# Appendix: Orthogonality and tridiagonal overlap of Coulomb Sturmians

## 1. Definitions and statement

Lengths are in bohr and energies in hartree. Fix one real scale $k>0$ for the whole set of functions. The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere, and Dirac brackets denote integration with $d^3r$. For integers $l\ge 0$, $n\ge l+1$ and $|m|\le l$, abbreviate

$$x=2kr,\qquad p=n-l-1,\qquad a=2l+1 .$$

The Laguerre polynomials are taken in the convention

$$L_p^a(x)=\sum_{q=0}^{p}(-1)^q\binom{p+a}{p-q}\frac{x^q}{q!},\tag{1}$$

so that $L_p^a$ has degree $p$ and is positive at the origin. The Coulomb Sturmians are

$$\chi_{nlm}=N_{nl}\,x^l e^{-x/2}L_p^a(x)\,Y_{lm},\qquad N_{nl}=\sqrt{\frac{(2k)^3}{2n\,h_p}},\qquad h_p=\frac{(p+a)!}{p!}=\frac{(n+l)!}{(n-l-1)!}.\tag{2}$$

We prove that they solve

$$\left(-\frac12\nabla^2+\frac{k^2}{2}-\frac{nk}{r}\right)\chi_{nlm}=0,\tag{3}$$

that they are orthogonal with the weight $1/r$,

$$\langle\chi_{n'l'm'}|\,r^{-1}|\chi_{nlm}\rangle=\frac kn\,\delta_{n'n}\delta_{l'l}\delta_{m'm},\tag{4}$$

and that their overlap is $\langle\chi_{n'l'm'}|\chi_{nlm}\rangle=S_{n'n}\delta_{l'l}\delta_{m'm}$, with

$$S_{nn}=1,\qquad S_{n,n+1}=S_{n+1,n}=-\frac12\sqrt{\frac{(n-l)(n+l+1)}{n(n+1)}},\qquad S_{n'n}=0\ \text{ for }|n'-n|\ge2 .\tag{5}$$

Section 2 obtains (3)–(5) from a generating function and also proves that the discrete set is complete. Section 3 obtains (3)–(5) from ladder operators, without using a result of Section 2.

Both routes start from the same radial reduction. The angular integration supplies $\delta_{l'l}\delta_{m'm}$, so $l$ and $m$ are held fixed and we write $\chi_n$ for $\chi_{nlm}$. For a function $f(x)Y_{lm}$, multiplying (3) by $x/(2k^2)$ turns it into the eigenvalue problem

$$K_0f=nf,\qquad K_0=D+\frac x4,\qquad D=-x\frac{d^2}{dx^2}-2\frac{d}{dx}+\frac{l(l+1)}{x}.\tag{6}$$

For any polynomial $P$, the product rule gives

$$K_0\left[x^le^{-x/2}P\right]=x^le^{-x/2}\left[-xP''-(2l+2-x)P'+(l+1)P\right].\tag{7}$$

## 2. Route A: integration of a generating function

### The differential equation

Multiply (1) by $t^p$ and sum over $p$. For $|t|<1$ the double series converges absolutely, so the sum over $p$ may be done first. The binomial series gives $\sum_{p\ge q}\binom{p+a}{p-q}t^p=t^q(1-t)^{-a-q-1}$, and the remaining sum over $q$ is an exponential:

$$G(x,t)=\sum_{p=0}^\infty L_p^a(x)\,t^p=(1-t)^{-a-1}\exp\left(-\frac{xt}{1-t}\right).\tag{8}$$

With $w=t/(1-t)$, the derivatives are

$$\partial_xG=-wG,\qquad \partial_x^2G=w^2G,\qquad t\,\partial_tG=\left[(a+1)w-xw(1+w)\right]G .$$

They combine to $x\,\partial_x^2G+(a+1-x)\,\partial_xG=-t\,\partial_tG$. The coefficient of $t^p$ in this identity is Laguerre's equation for $L=L_p^a$,

$$xL''+(a+1-x)L'=-pL .$$

Since $a+1=2l+2$, the bracket on the right of (7) equals $(p+l+1)L=nL$ for $P=L$. This proves (6), and hence (3).

### All radial integrals at once

For an integer $j\ge0$, the substitution $r=x/(2k)$ gives

$$\langle\chi_{n'}|\,r^{j-1}|\chi_n\rangle=\frac{N_{n'l}N_{nl}}{(2k)^{j+2}}\,I^{(j)}_{p'p},\qquad I^{(j)}_{p'p}=\int_0^\infty x^{a+j}e^{-x}L_{p'}^aL_p^a\,dx ,\tag{9}$$

where $p'=n'-l-1$. The case $j=0$ is the Coulomb integral and $j=1$ is the overlap. Define

$$J_j(s,t)=\int_0^\infty x^{a+j}e^{-x}\,G(x,s)\,G(x,t)\,dx .$$

For complex $|s|,|t|\le 1/5$, both $|s/(1-s)|$ and $|t/(1-t)|$ are at most $1/4$. The integrand is then bounded by a constant times $x^{a+j}e^{-x/2}$. Hence $J_j$ is analytic near the origin and can be differentiated under the integral sign, and its coefficient of $s^{p'}t^p$ is $I^{(j)}_{p'p}$.

The three exponentials merge into one with the decay constant

$$1+\frac{s}{1-s}+\frac{t}{1-t}=\frac{1-st}{(1-s)(1-t)} .$$

Euler's integral $\int_0^\infty x^\nu e^{-\lambda x}dx=\nu!/\lambda^{\nu+1}$, valid for integer $\nu\ge0$ and $\operatorname{Re}\lambda>0$, then yields

$$J_j(s,t)=(a+j)!\,\frac{(1-s)^j(1-t)^j}{(1-st)^{a+j+1}} .\tag{10}$$

### Reading off the coefficients

For $j=0$, expression (10) is a function of the product $st$:

$$J_0=\frac{a!}{(1-st)^{a+1}}=\sum_{p=0}^\infty h_p\,(st)^p,\qquad\text{so}\qquad I^{(0)}_{p'p}=h_p\,\delta_{p'p}.\tag{11}$$

Inserted in (9) with the constant of (2), this gives $N_{nl}^2h_p/(2k)^2=k/n$ on the diagonal and zero elsewhere, which is (4).

For $j=1$,

$$J_1=(1-s-t+st)\sum_{p=0}^\infty g_p\,(st)^p,\qquad g_p=\frac{(p+a+1)!}{p!}=(n+l+1)\,h_p .$$

In every term the powers of $s$ and $t$ differ by at most one, so the overlap matrix is tridiagonal. The terms $1$ and $st$ of the prefactor feed the diagonal, and the terms $-s$ and $-t$ feed its two neighbours. With $g_{p-1}=p\,h_p$, which includes $g_{-1}=0$,

$$I^{(1)}_{pp}=g_p+g_{p-1}=2n\,h_p,\qquad I^{(1)}_{p+1,p}=I^{(1)}_{p,p+1}=-(n+l+1)\,h_p .\tag{12}$$

The first relation gives $S_{nn}=2n\,h_pN_{nl}^2/(2k)^3=1$, so (2) is normalised to unity. The second, with $h_{p+1}/h_p=(n+l+1)/(n-l)$, gives

$$S_{n+1,n}=-\frac{(n+l+1)\,h_p}{2\sqrt{n(n+1)\,h_ph_{p+1}}}=-\frac12\sqrt{\frac{(n-l)(n+l+1)}{n(n+1)}} .$$

This completes (5).

### Completeness

Take $j=0$ or $j=1$. Let $f$ be square-integrable with the measure $x^{j+1}dx$ and orthogonal, in that measure, to every $x^le^{-x/2}L_p^a$. The polynomials $L_0^a,\dots,L_q^a$ span all polynomials of degree at most $q$, so $f$ is orthogonal to $x^{l+q}e^{-x/2}$ for every integer $q\ge0$. By the Cauchy–Schwarz inequality, the integral

$$F(z)=\int_0^\infty x^{l+j+1}e^{-x/2}f(x)\,e^{-zx}\,dx$$

converges and is analytic for $\operatorname{Re}z>-1/2$. The orthogonality conditions say that $F$ and all its derivatives vanish at $z=0$, so $F$ vanishes throughout the half-plane. On the imaginary axis $F$ is the Fourier transform of an integrable function. Uniqueness of that transform gives $f=0$ almost everywhere.

Together with the completeness of the $Y_{lm}$ on the sphere, this makes the $\chi_{nlm}$ complete both for the measure $d^3r$ and for the measure $d^3r/r$. In the second space they are an orthogonal basis, and by (4) a function $\phi$ of that space has the expansion

$$\phi=\sum_{nlm}c_{nlm}\,\chi_{nlm},\qquad c_{nlm}=\frac nk\,\langle\chi_{nlm}|\,r^{-1}|\phi\rangle .\tag{13}$$

## 3. Route B: ladder operators

### Function space and algebra

Let $V_l$ be the space of functions $x^le^{-x/2}P(x)$, with $P$ an arbitrary polynomial, and give it the scalar product

$$(f,g)=\int_0^\infty f^*g\;x\,dx .$$

Introduce the dilation operator $B=x\,d/dx+1$. Multiplication by $x$ and the operator $B$ map $V_l$ into itself. By (7) so does $K_0$, and therefore so does $D$.

Write $xDg=-(x^2g')'+l(l+1)g$ and integrate by parts. The boundary terms $x^2f^*g'$, $x^2f^{*\prime}g$ and $x^2f^*g$ vanish at zero and at infinity for functions in $V_l$. It follows that $D$, $x$ and $K_0$ are symmetric, that $(f,Bg)=-(Bf,g)$, and that for $f\neq0$

$$(f,K_0f)=\int_0^\infty\left[x^2|f'|^2+\left(l(l+1)+\frac{x^2}{4}\right)|f|^2\right]dx>0 .\tag{14}$$

Direct differentiation gives the operator identities

$$[B,x]=x,\qquad [B,D]=-D,\qquad [D,x]=-2B,\qquad xD=l(l+1)+B-B^2 .\tag{15}$$

Define $K_1=D-x/4$ and $K_\pm=K_1\pm B$, so that $(f,K_+g)=(K_-f,g)$. The first three identities in (15) give $[K_0,K_1]=B$, $[K_0,B]=K_1$ and $[K_1,B]=K_0$. Hence

$$[K_0,K_\pm]=\pm K_\pm,\qquad [K_+,K_-]=-2K_0 ,\tag{16}$$

which are the commutation relations of $\mathfrak{su}(1,1)$. The last two identities in (15) fix the Casimir operator:

$$K_0^2-K_1^2+B^2=\tfrac12(Dx+xD)+B^2=xD-B+B^2=l(l+1).$$

Since $K_\mp K_\pm=K_1^2-B^2\pm[K_1,B]$, we obtain

$$K_\mp K_\pm=K_0(K_0\pm1)-l(l+1).\tag{17}$$

Finally, $K_0-K_1=x/2$ expresses the coordinate as a linear combination of the generators:

$$x=2K_0-K_+-K_- .\tag{18}$$

### The spectrum

Suppose that $K_0f=\nu f$ for a nonzero $f$ in $V_l$. By (16), $K_-f$ is either zero or an eigenfunction with eigenvalue $\nu-1$. All eigenvalues are positive by (14), so repeated lowering ends at a nonzero eigenfunction that $K_-$ annihilates. By (17) its eigenvalue obeys $\nu_0(\nu_0-1)=l(l+1)$. The root $-l$ is not positive, which leaves $\nu_0=l+1$.

Because $K_-=K_0-x/2-B$, this lowest function satisfies the first-order equation $xf'=(l-x/2)f$. Its normalised solution is

$$f_{l+1}=\frac{x^le^{-x/2}}{\sqrt{(2l+1)!}},$$

and (7) with $P=1$ confirms that the eigenvalue is $l+1$.

If $f_n$ is a normalised eigenfunction with eigenvalue $n\ge l+1$, then (17) gives

$$(K_+f_n,K_+f_n)=n(n+1)-l(l+1)=(n-l)(n+l+1)>0 .$$

The ladder therefore has no upper end. Defining $f_{n+1}$ by the first of the following relations, we get the second from (17):

$$K_+f_n=b_nf_{n+1},\qquad K_-f_{n+1}=b_nf_n,\qquad b_n=\sqrt{(n-l)(n+l+1)} .\tag{19}$$

For $n>l+1$, $K_+K_-$ acts on the eigenspace of $n$ as the nonzero number $b_{n-1}^2$. Thus $K_-$ maps that eigenspace one-to-one into the eigenspace of $n-1$, and by induction each eigenvalue is simple. The $f_n$ with $n=l+1,l+2,\dots$ exhaust the eigenfunctions in $V_l$, up to constant factors.

### Matrix elements

Eigenfunctions of the symmetric operator $K_0$ with different eigenvalues are orthogonal, so $(f_{n'},f_n)=\delta_{n'n}$. Equations (18) and (19), with $b_l=0$, give

$$(f_{n'},xf_n)=2n\,\delta_{n'n}-b_n\,\delta_{n',n+1}-b_{n-1}\,\delta_{n',n-1}.\tag{20}$$

Set $\tilde\chi_n=\sqrt{(2k)^3/(2n)}\,f_n(2kr)\,Y_{lm}$, which solves (3) by virtue of (6). Changing the variable from $r$ to $x$ gives

$$\langle\tilde\chi_{n'}|\,r^{-1}|\tilde\chi_n\rangle=\frac{k\,(f_{n'},f_n)}{\sqrt{n'n}},\qquad \langle\tilde\chi_{n'}|\tilde\chi_n\rangle=\frac{(f_{n'},xf_n)}{2\sqrt{n'n}} .$$

The first expression equals $(k/n)\delta_{n'n}$. By (20), the second equals $1$ for $n'=n$, equals $-b_n/\bigl(2\sqrt{n(n+1)}\bigr)$ for $n'=n+1$, and vanishes for $|n'-n|\ge2$. These are (4) and (5) for the functions $\tilde\chi_n$.

### Identification, including the sign

Write $f_n=x^le^{-x/2}\sum_qu_qx^q$. Equation (7) turns $K_0f_n=nf_n$ into the recurrence

$$(q+1)(q+2l+2)\,u_{q+1}=(q-p)\,u_q .$$

The coefficients in (1) have the same ratios, so the polynomial is a multiple of $L_p^a$.

Let $A_n$ denote its constant term $u_0$. On an eigenfunction the raising operator acts as

$$K_+f_n=\left(x\frac{d}{dx}+n+1-\frac x2\right)f_n ,$$

which multiplies the coefficient of $x^l$ by $n+l+1$. Hence $A_{n+1}=A_n\sqrt{(n+l+1)/(n-l)}$. Starting from $A_{l+1}=1/\sqrt{a!}$, this gives $A_n=\sqrt{h_p}/a!$, which is positive. Since $L_p^a(0)=h_p/a!$ by (1), we have $f_n=x^le^{-x/2}L_p^a/\sqrt{h_p}$. Therefore $\tilde\chi_n=\chi_n$, in sign as well as in magnitude.

## 4. Example: hydrogen 1s with a mismatched scale

Take the nonrelativistic Hamiltonian $H=-\tfrac12\nabla^2-1/r$ with a fixed nucleus. Its ground state $\psi=2e^{-r}Y_{00}$ has energy $-1/2$ and coincides with $\chi_{100}$ at $k=1$. We expand it in the set with $k$ = 0.8 bohr⁻¹. For $l=0$, equations (2) and (5) reduce to $N_{n0}=2k^{3/2}/n$ and $S_{n,n+1}=-1/2$.

Write $e^{-r}=e^{-x/2}\exp[-x(1-k)/(2k)]$. The second factor is the exponential in (8) when $t$ takes the value $\tau=(1-k)/(1+k)$, here 0.111. With $a=1$, comparison with (2) gives

$$\psi=\sum_{n=1}^\infty c_n\chi_n,\qquad c_n=\frac{(1-\tau)^2}{k^{3/2}}\,n\,\tau^{n-1}=\frac{1-\tau^2}{\sqrt k}\,n\,\tau^{n-1}.\tag{21}$$

For every $k>0$ we have $|\tau|<1$, so $\sum|c_n|$ is finite and the series converges in norm as well as pointwise. Derivatives of the geometric series give

$$\sum_nc_n^2=\frac{1+k^2}{2k^2},\qquad \sum_nc_nc_{n+1}=\frac{1-k^2}{2k^2},\qquad \sum_n\frac kn\,c_n^2=1 .$$

The first two sums are 1.28125 and 0.28125. By (5) their difference is $\langle\psi|\psi\rangle=1$: the off-diagonal overlap removes the excess of $\sum c_n^2$ over unity. By (4) the third sum is $\langle\psi|r^{-1}|\psi\rangle$.

Equation (3) gives $H\chi_n=\left[(nk-1)/r-k^2/2\right]\chi_n$, so the Hamiltonian matrix is tridiagonal too:

$$H_{n'n}=\left(k^2-\frac kn\right)\delta_{n'n}-\frac{k^2}{2}\,S_{n'n}.\tag{22}$$

At $E=-1/2$ the equations $\sum_n(H_{n'n}-ES_{n'n})c_n=0$ become

$$\left(k^2-\frac kn\right)c_n+\frac{1-k^2}{2}\left(c_n-\frac{c_{n-1}+c_{n+1}}{2}\right)=0,\qquad c_0=0 .$$

The coefficients (21) satisfy this recurrence, because $\tau^{-1}+\tau=2(1+k^2)/(1-k^2)$ and $\tau^{-1}-\tau=4k/(1-k^2)$ for $k\ne1$.

Cutting (21) after $M$ terms leaves a remainder whose norm $\Delta_M$ follows from (5):

$$\Delta_M^2=\sum_{n>M}\left(c_n^2-c_nc_{n+1}\right).$$

Optimising the $M$ coefficients instead gives the Rayleigh–Ritz energy $E_M$, the lowest root of $\det(H-ES)=0$ for the leading $M\times M$ blocks. For a single function, $E_1=k^2/2-k$, which is −0.480 hartree.

| $M$ | $c_M$ | $\Delta_M$ | $E_M+1/2$ (hartree) |
|---|---|---|---|
| 1 | 1.104 | 0.227 | 0.0200 |
| 2 | 0.2454 | 0.0382 | 8.59 × 10⁻⁴ |
| 3 | 0.04090 | 0.00568 | 2.17 × 10⁻⁵ |
| 4 | 0.006059 | 7.90 × 10⁻⁴ | 4.49 × 10⁻⁷ |
| 5 | 8.415 × 10⁻⁴ | 1.06 × 10⁻⁴ | 8.34 × 10⁻⁹ |

The tabulated energies decrease with $M$ and stay above $-1/2$, as the variational principle requires for nested subspaces.

The figure compares the energy errors $E_M+1/2$ of the bases with one to five $l=0$ functions as the scale $k$ varies, with a vertical line at the tabulated case $k$ = 0.8 bohr⁻¹. Every error falls as $k$ approaches $1$, where $\chi_{100}$ alone is the exact ground state. The curves also spread apart on the logarithmic axis, so each added function gains more the better the scale is matched, in line with the factor $\tau^{n-1}$ in (21).

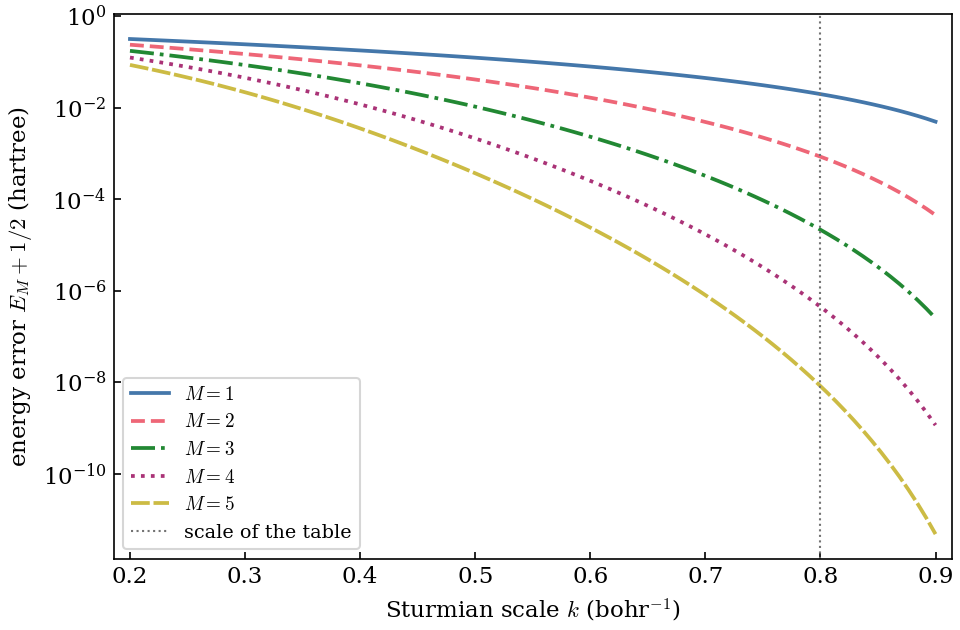

## 5. What each route assumes

**Both routes** take a real $k>0$ common to all functions, integer $l\ge0$, orthonormal spherical harmonics and the whole radial range $0<r<\infty$. The common scale is needed for (4). The function $\psi$ of Section 4 is an $n=1$ Sturmian of scale $1$, and by (13) its Coulomb integral with the $n=2$ function of scale $k$ is $kc_2/2$. This equals 0.0982 hartree instead of zero.

The negative sign in (5) rests on the convention that each radial function is positive near the origin. Multiplying $\chi_n$ by $(-1)^{n-l-1}$ reverses that sign and leaves (3), (4) and $S_{nn}$ unchanged.

**Route A** assumes the explicit polynomials (1). Its tools are the binomial series, Euler's integral and differentiation under the integral sign, the last justified by the bound on the integrand of $J_j$ in Section 2. Its derivation of (4) and (5) uses neither the differential equation nor the symmetry of an operator. The band structure comes from the factor $(1-s)^j(1-t)^j$ in (10), which makes the matrix of $r^{j-1}$ vanish for $|n'-n|>j$. The completeness proof additionally uses the identity theorem for analytic functions, the uniqueness of the Fourier transform and the completeness of the spherical harmonics.

**Route B** assumes the differential operator (6) and the domain $V_l$, on which the boundary terms vanish and $K_0$ is symmetric and positive. The allowed values of $n$, the orthogonality and the coefficients $b_n$ follow from the algebra, and a single Euler integral normalises the lowest function. The polynomials (1) enter at the end, to identify the solutions with (2). The band structure comes from (18): each factor of $x$ changes $n$ by at most one, so $(f_{n'},x^jf_n)$ vanishes for $|n'-n|>j$. The route shows that the $f_n$ span $V_l$, since their polynomials have every degree $p\ge0$. To pass from there to completeness it needs the density of $V_l$ among the square-integrable functions, which is the analytic statement proved at the end of Section 2.